\section*{Why is the net interstitial excess zero where the implant damage peaks?}

\subsection*{Question}

I am modelling a 1 MeV P$^+$ implant into silicon for a deep well. Each silicon atom knocked off its site leaves a vacancy behind and stops, on average, slightly deeper. I describe the vacancies by a Gaussian in depth, with peak density $n_0$ and standard deviation $s$, and I shift the interstitials forward by a distance $d\ll s$.

I expected the largest interstitial excess at the damage peak. Instead I was told that the excess is $-d\,n'(x)$, which vanishes there, and that its extrema have magnitude $d\,n_0e^{-1/2}/s$ and lie one width either side of the peak. How does this follow? Does it survive if the recoils do not all travel the same distance?

\subsection*{Answer}

At the peak, as many interstitials arrive from the shallow side as leave towards the deep side, to first order in the shift. The excess measures the difference between these two numbers, so it follows the slope of the damage profile and not its height. A spread of recoil distances leaves this result intact if the mean square displacement is small compared with $ds$. Here is the derivation.

\subsubsection*{Premises and sign convention}

Depth $x$ increases into the wafer, along the beam. The implant is laterally uniform, so densities depend on $x$ alone and sideways displacements do not change them. I assume the following.

\begin{enumerate}
\item Each displacement creates one vacancy and one silicon interstitial. The generated vacancies have the density
\begin{equation}
n(x)=n_0e^{-u^2/2},\qquad u=\frac{x-x_d}{s},
\label{eq:gauss}
\end{equation}
where $x_d$ is the depth of the damage peak. The Gaussian is used on the whole line, including its tail beyond the surface.
\item The displacement $\zeta$ of an interstitial along $x$ has a probability density $p(\zeta)$ that is the same at every depth. Its mean is $d>0$ and its mean square is $q=\langle\zeta^2\rangle$. Individual values of $\zeta$ may be negative.
\item The defects do not migrate after the cascade. The phosphorus atoms themselves are not counted as interstitials.
\end{enumerate}

The quantity sought is $\Delta(x)=n_I(x)-n(x)$, with $n_I$ the generated interstitial density. Annihilation of a vacancy with an interstitial at the same depth removes one of each, so it leaves $\Delta$ unchanged.

\subsubsection*{Step 1: the balance}

An interstitial found at $x$ after a displacement $\zeta$ started at $x-\zeta$. Summing over displacements gives
\begin{equation}
n_I(x)=\int_{-\infty}^{\infty}p(\zeta)\,n(x-\zeta)\,d\zeta .
\label{eq:conv}
\end{equation}
Taylor's theorem with integral remainder, applied to $n(x-\zeta)$ as a function of $\zeta$, reads
\begin{equation}
n(x-\zeta)=n(x)-\zeta n'(x)+\int_0^{\zeta}(\zeta-t)\,n''(x-t)\,dt .
\label{eq:taylor}
\end{equation}
Insert this into \eqref{eq:conv}. Since $p$ is normalised, the first term gives $n(x)$, which cancels in $\Delta$. The second gives $-d\,n'(x)$. Hence
\begin{equation}
\Delta(x)=-d\,n'(x)+\rho(x),
\label{eq:delta}
\end{equation}
where $\rho$ is the average of the last term of \eqref{eq:taylor} over $p$.

\subsubsection*{Step 2: a bound on the remainder}

Differentiating \eqref{eq:gauss} twice gives
\begin{equation}
n''(x)=\frac{n_0}{s^2}(u^2-1)e^{-u^2/2}.
\end{equation}
The derivative of $(u^2-1)e^{-u^2/2}$ is $u(3-u^2)e^{-u^2/2}$, which vanishes at $u=0$ and $u=\pm\sqrt3$. The function equals $-1$ at the first point and $2e^{-3/2}<1$ at the other two, and it tends to zero at large $|u|$. Therefore $|n''|\le n_0/s^2$ everywhere. The integral in \eqref{eq:taylor} is then at most $n_0\zeta^2/(2s^2)$ in magnitude, for either sign of $\zeta$, and averaging yields
\begin{equation}
|\rho(x)|\le\frac{n_0q}{2s^2}.
\label{eq:bound}
\end{equation}

\subsubsection*{Step 3: the extrema of the leading term}

From \eqref{eq:gauss}, $n'(x)=-(n_0/s)\,u\,e^{-u^2/2}$, so
\begin{equation}
-d\,n'(x)=\frac{d\,n_0}{s}\,u\,e^{-u^2/2}.
\label{eq:lead}
\end{equation}
Its derivative with respect to $u$ is proportional to $(1-u^2)e^{-u^2/2}$. This is positive for $|u|<1$ and negative for $|u|>1$. The leading term thus has its minimum at $u=-1$ and its maximum at $u=+1$, with values $\mp A$, where
\begin{equation}
\boxed{A=\frac{d\,n_0}{s}\,e^{-1/2}}
\label{eq:A}
\end{equation}
Interstitials are in excess on the deep side, around $x_d+s$. Vacancies are in excess on the shallow side, around $x_d-s$. At $x_d$ the leading term is zero.

\subsubsection*{Step 4: when the leading term suffices}

Divide \eqref{eq:bound} by \eqref{eq:A}:
\begin{equation}
\frac{|\rho|}{A}\le\delta,\qquad \delta=\frac{e^{1/2}}{2}\,\frac{q}{d\,s}.
\label{eq:crit}
\end{equation}
For a rigid shift $q=d^2$, and $\delta$ is small when $d\ll s$. For a distribution the condition becomes $q\ll ds$. Because $q\ge d^2$, this condition includes $d\ll s$.

The extrema of the full $\Delta$ then lie close to those of the leading term. Write $F=\Delta/A$ and $g(u)=u\,e^{(1-u^2)/2}$, so that $|F-g|\le\delta$ and the maximum of $g$ is $g(1)=1$. For $\delta<1$, $F(1)$ is positive. Since $F$ is continuous and tends to zero at large $|u|$, it has a maximum at some $u_*$. There
\begin{equation}
g(u_*)\ge F(u_*)-\delta\ge F(1)-\delta\ge 1-2\delta .
\end{equation}
As $\delta\to0$ this forces $u_*\to1$, because $g$ reaches 1 at no other point and tends to zero at large $|u|$. The maximum of $F$ itself lies between $1-\delta$ and $1+\delta$. The same argument with signs reversed covers the minimum.

\subsubsection*{Step 5: the first correction to the positions}

Let $\langle|\zeta|^3\rangle$ be finite, and hold $p$ fixed while $s$ grows. One more Taylor term in \eqref{eq:delta}, followed by differentiation, gives
\begin{equation}
\Delta'(x)=-d\,n''(x)+\frac q2\,n'''(x)+O(n_0/s^4).
\end{equation}
Put the extremum at $x=x_d\pm s+h$. Since $n''(x_d\pm s)=0$, to first order in $h$ we have $n''(x)=h\,n'''(x_d\pm s)$. The third derivative there is $\pm2n_0e^{-1/2}/s^3$, which is not zero, so it can be divided out of $\Delta'=0$:
\begin{equation}
h=\frac{q}{2d}+O(1/s).
\label{eq:h}
\end{equation}
Both extrema move deeper by the same distance to this order. For a rigid shift that distance is $d/2$.

\subsubsection*{Step 6: a check with the rigid shift}

For $\zeta=d$ in every event, the difference of the two Gaussians can be written in closed form. With $y=x-x_d-d/2$ measured from the midpoint of the two peaks, the exponents contain $(y\mp d/2)^2=y^2\mp yd+d^2/4$, so
\begin{equation}
\Delta=2n_0\exp\!\left(-\frac{y^2+d^2/4}{2s^2}\right)\sinh\frac{yd}{2s^2}.
\label{eq:sinh}
\end{equation}
This is odd in $y$. With $\eta=y/s$ and $\varepsilon=d/s$, setting the derivative to zero gives
\begin{equation}
\eta\tanh\frac{\varepsilon\eta}{2}=\frac{\varepsilon}{2}.
\end{equation}
The left side is even in $\eta$ and rises from zero without limit for $\eta>0$, so there is one root of each sign. Expanding $\tanh$ to third order gives $\eta^2(1-\varepsilon^2\eta^2/12)=1$, hence
\begin{equation}
\eta=\pm\left(1+\frac{\varepsilon^2}{24}+O(\varepsilon^4)\right),\qquad
|\Delta|_{\max}=A\left(1-\frac{\varepsilon^2}{12}+O(\varepsilon^4)\right).
\end{equation}
For the height, insert $\eta=1$ in \eqref{eq:sinh}; the small change of $\eta$ enters at order $\varepsilon^4$ because the point is stationary. The factor $e^{-\varepsilon^2/8}$ and the expansion $\sinh(\varepsilon/2)=(\varepsilon/2)(1+\varepsilon^2/24+\dots)$ combine to $-1/8+1/24=-1/12$. Both results reduce to Step 3 as $\varepsilon\to0$.

\subsubsection*{Step 7: why it is a dipole}

Let $N=\int n\,dx=\sqrt{2\pi}\,n_0s$ be the number of vacancies per unit area. Displacement conserves the number of interstitials and moves their mean depth by $d$. Therefore
\begin{equation}
\int\Delta\,dx=0,\qquad \int x\,\Delta\,dx=N(x_d+d)-Nx_d=Nd .
\end{equation}
The total excess is zero and its first moment is $Nd$, for any $p$ allowed by the premises. In the leading term, the deep lobe contains
\begin{equation}
\int_{x_d}^{\infty}(-d\,n')\,dx=d\,n_0
\label{eq:lobe}
\end{equation}
net interstitials per unit area, and the shallow lobe contains the same number of net vacancies.

\subsubsection*{Numbers for the deep well}

Take the 1 MeV P$^+$ implant at a dose of 10¹³ cm$^{-2}$. The cascade parameters are assumed, so the results belong to this model:

\begin{itemize}
\item 3000 vacancies generated per ion, adding up linearly with dose;
\item a damage peak at $x_d=$ 1000 nm with width $s=$ 250 nm;
\item a mean forward displacement $d=$ 1 nm and a root-mean-square axial displacement $\sqrt q=$ 3 nm.
\end{itemize}

The fraction of the Gaussian that falls beyond the surface is 3.17 × 10⁻⁵. The areal vacancy number is the dose times the number per ion, 3.00 × 10¹⁶ cm$^{-2}$. Dividing by $\sqrt{2\pi}\,s$ gives the peak density $n_0=$ 4.79 × 10²⁰ cm$^{-3}$.

Equation \eqref{eq:A} then gives
\begin{center}
$A=$ 1.16 × 10¹⁸ cm$^{-3}$,
\end{center}
which is 0.243 per cent of $n_0$. The net interstitial maximum lies at $x_d+s=$ 1250 nm and the net vacancy maximum at $x_d-s=$ 750 nm. By \eqref{eq:h}, the first correction moves both deeper by 4.50 nm. The bound \eqref{eq:crit} is $\delta=$ 0.0297, so the height of each extremum differs from $A$ by at most 2.97 per cent.

By \eqref{eq:lobe}, the deep lobe holds 4.79 × 10¹³ net interstitials per cm$^2$, or 4.79 per implanted ion. An equal number of net vacancies sits on the shallow side of the damage peak.

Depth $x$ is the horizontal axis of the plot, which shows the leading-term excess $-d\,n'(x)$ and the damage profile scaled by $d/s$, for fixed $x_d=$ 1000 nm, $s=$ 250 nm, $d=$ 1 nm and $n_0=$ 4.79 × 10²⁰ cm$^{-3}$. The excess passes through zero where the damage peaks, and its negative and positive extrema lie one width $s$ to the shallow and deep side.

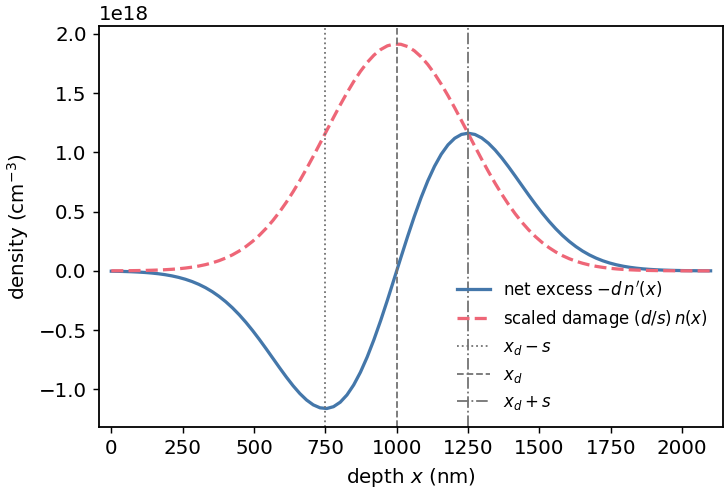

